EQUIVALENT HOLD TIME OF A BAKE RAMP

A linear bake ramp of rate b that ends or begins at the peak temperature Tₘ does the same diffusive work as a hold at Tₘ of duration

  τ ≈ τ₀ = k Tₘ² / (E b),

to leading order in kTₘ/E. The first relative correction is −2kTₘ/E. Here E is the activation energy of diffusion per particle and k is the Boltzmann constant. The rate b is counted positive for heating and for cooling.

WHAT IS BEING COUNTED

Take a chamber wall with dissolved gas at concentration c(z,t), where z is the depth. The wall has one temperature T(t) throughout, and the gas obeys

  ∂c/∂t = D(T(t)) ∂²c/∂z²,  D(T) = D₀ exp(−E/(kT)),

with constant D₀ and E, both positive. Both surfaces are held at c = 0.

Define the dose θ = ∫ D dt, which has the unit of a length squared. Since dθ = D dt, the diffusion equation becomes

  ∂c/∂θ = ∂²c/∂z².

Temperature has dropped out, and the surface conditions do not contain it either. The final profile therefore depends on the initial profile and on θ alone. Two bakes with equal doses leave the same gas in the same places, and the doses of successive steps add.

A hold of duration τ at Tₘ has the dose D(Tₘ) τ. A ramp with dose θ is thus equivalent to a hold of duration τ = θ/D(Tₘ).

Let the heating ramp start at Tₛ < Tₘ. With dt = dT/b its dose is

  θ = (1/b) ∫ D(T) dT, from Tₛ to Tₘ.

For cooling from Tₘ to Tₛ, dt = −dT/b and the limits are exchanged. The two signs cancel, so a cooling ramp of the same rate has the same dose.

Two pure numbers are used below:

  ε = kTₘ/E,
  δ = (Tₛ/Tₘ)² exp[−(E/k)(1/Tₛ − 1/Tₘ)].

In terms of ε, τ₀ = εTₘ/b. The number δ carries the effect of the finite starting temperature. At a fixed ratio Tₛ/Tₘ below 1 it vanishes faster than any power of ε as ε → 0, because its exponent is −(Tₘ/Tₛ − 1)/ε.

DERIVATION 1: BOUND THE DOSE INTEGRAL

Divide the dose by D(Tₘ):

  τ = (1/b) ∫ exp[−(E/k)(1/T − 1/Tₘ)] dT, from Tₛ to Tₘ.

Measure the distance from the peak by v = Tₘ/T − 1. Then T = Tₘ/(1+v) and dT = −Tₘ dv/(1+v)². The exponent becomes exactly −v/ε, and

  τ = (Tₘ/b) ∫ e^(−v/ε) (1+v)⁻² dv, from 0 to V,

where V = Tₘ/Tₛ − 1.

Step 1: extend the upper limit to infinity. This adds a tail from V to ∞. In the tail (1+v)⁻² is smaller than (1+V)⁻² = (Tₛ/Tₘ)², so

  0 < tail < (Tₛ/Tₘ)² ε e^(−V/ε) = εδ.

Step 2: enclose the slowly varying factor. For v > 0,

  1 − 2v < (1+v)⁻² < 1 − 2v + 3v².

The left inequality holds because the middle minus the left side is v²(3+2v)/(1+v)², which is positive. The right one holds because the right side minus the middle is v³(4+3v)/(1+v)², also positive.

Step 3: integrate the bounds. The integral of vⁿ e^(−v/ε) from 0 to ∞ is n! εⁿ⁺¹. The extended integral therefore lies between ε − 2ε² and ε − 2ε² + 6ε³.

Step 4: remove the tail and divide by ε. Since τ/τ₀ is the integral from 0 to V divided by ε,

  1 − 2ε − δ < τ/τ₀ < 1 − 2ε + 6ε².

As ε → 0 at fixed Tₛ/Tₘ, this gives τ = τ₀[1 − 2ε + O(ε²)]. The leading term is kTₘ²/(Eb), and the first relative correction is −2kTₘ/E.

DERIVATION 2: FOLLOW A RUNNING HOLD TIME

This route replaces the dose integral by a rate equation. During heating, let η be the hold time at the current temperature T that would give the dose collected so far:

  η = θ/D(T).

At the start η = 0, and at the peak η = τ.

Step 1: write the balance. Differentiate η, using dθ/dt = D, dT/dt = b and d(ln D)/dT = E/(kT²):

  dη/dt = 1 − η bE/(kT²).

The first term is the time just spent at T. The second is a devaluation: as D rises, the dose already collected is worth less time at the new temperature. The two terms balance at η = kT²/(Eb).

Step 2: scale by the balance value. Put u = kT/E and η = [kT²/(Eb)] g(u). Then η = [E/(kb)] u²g and du/dt = kb/E, so dη/dt = d(u²g)/du. The balance becomes

  u² g′ + (1 + 2u) g = 1,  g(uₛ) = 0,  uₛ = kTₛ/E.

Step 3: find the first correction. Insert g = 1 + au. The terms of order u give a + 2 = 0, hence a = −2.

Step 4: control the error. Let r = g − (1 − 2u). The trial function 1 − 2u gives 1 − 6u² on the left side of the scaled equation, so r obeys

  u² r′ + (1 + 2u) r = 6u².

Multiplication by e^(−1/u) turns the left side into a derivative:

  d/du [u² e^(−1/u) r] = 6u² e^(−1/u).

Integrate from uₛ to ε, with r(uₛ) = −(1 − 2uₛ), and divide by ε² e^(−1/ε):

  r(ε) = −(1 − 2uₛ) δ + R,

  R = (6/ε²) ∫ u² e^(1/ε − 1/u) du, from uₛ to ε.

Step 5: bound R. The derivative of u⁴ e^(−1/u) is (u² + 4u³) e^(−1/u), which exceeds u² e^(−1/u). The integral in R is therefore less than ε⁴, and 0 < R < 6ε².

At the peak g(ε) = τ/τ₀, so

  τ/τ₀ = 1 − 2ε − (1 − 2uₛ) δ + R.

As ε → 0 at fixed Tₛ/Tₘ, this is again τ = τ₀[1 − 2ε + O(ε²)]. The equality of heating and cooling doses carries the result over to the cooling ramp.

WHAT EACH ROUTE ASSUMES

Both routes assume:
• one wall temperature at each instant;
• diffusion with the stated D(T), the same at every depth and concentration;
• surface conditions that do not change with temperature;
• a constant rate b between Tₛ and Tₘ.

The truncated form 1 − 2ε also uses small ε at a fixed ratio Tₛ/Tₘ below 1.

Derivation 1 uses D(T) as a given function over the whole ramp. Its extension to v = ∞, which is T = 0, is a mathematical step: the added tail is bounded and removed, so no gas has to diffuse at those temperatures. The direction of the ramp plays no part.

Derivation 2 uses the logarithmic slope of D at the current temperature. It assumes a heating ramp whose dose is counted from zero at Tₛ, which supplies the initial condition η = 0. It needs the time-reversal argument for cooling.

WORKED CASE: A STAINLESS STEEL CHAMBER

The chamber is heated at 20 K/h from 295 K to 520 K. The model wall has an assumed activation energy E = 0.55 eV, so the hold times below belong to the model. D₀ cancels from τ and needs no value.

  Duration of the ramp: 11.2 h
  ε = kTₘ/E: 0.0815
  δ: 2.8 × 10⁻⁵
  Leading term τ₀: 2.12 h
  With the first correction, τ₀(1 − 2ε): 1.77 h
  Numerical integration of the dose: 1.84 h

The bounds of Derivation 1 place τ between 1.77 h and 1.86 h, and the integrated value lies between them. The leading term is larger than the integrated value, in line with the negative correction.

ε is varied in the plot of τ/τ₀, with the ratio Tₛ/Tₘ held at 0.567. The integrated curve runs between 1 − 2ε and the upper bound, and all three approach the leading term as ε decreases. At the ε of the worked case, marked by the vertical line, the integrated hold time is 0.867 of τ₀.

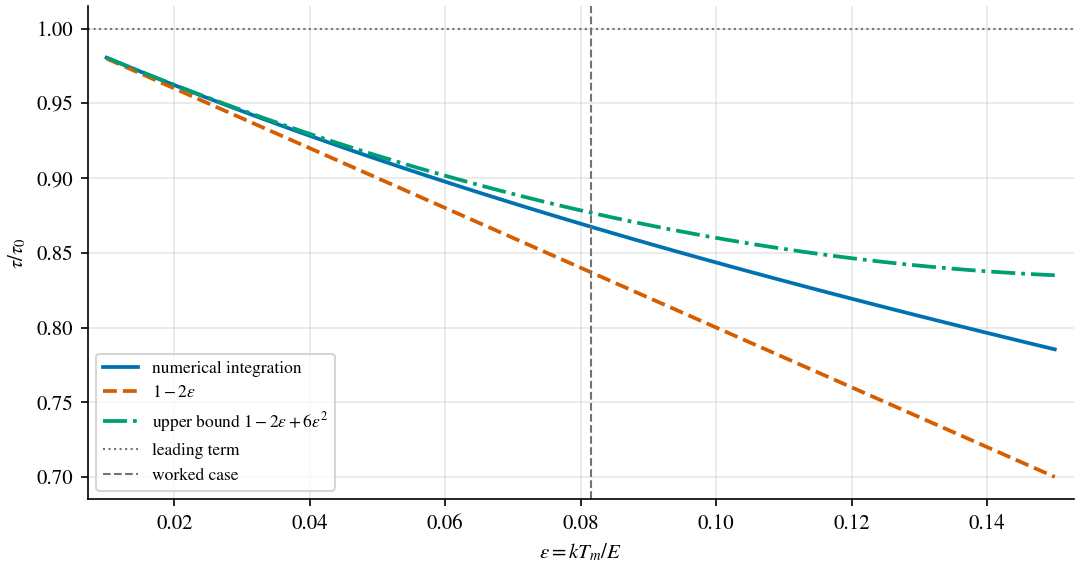

Now add a hold of 24 h at the peak and a cooling ramp at the same rate back to 295 K. The doses add, so the full cycle equals a hold at 520 K of

  24 h + 2τ = 27.7 h.

To plan for a required total hold time at Tₘ, subtract τ once for each ramp; the remainder is the time to spend at the peak.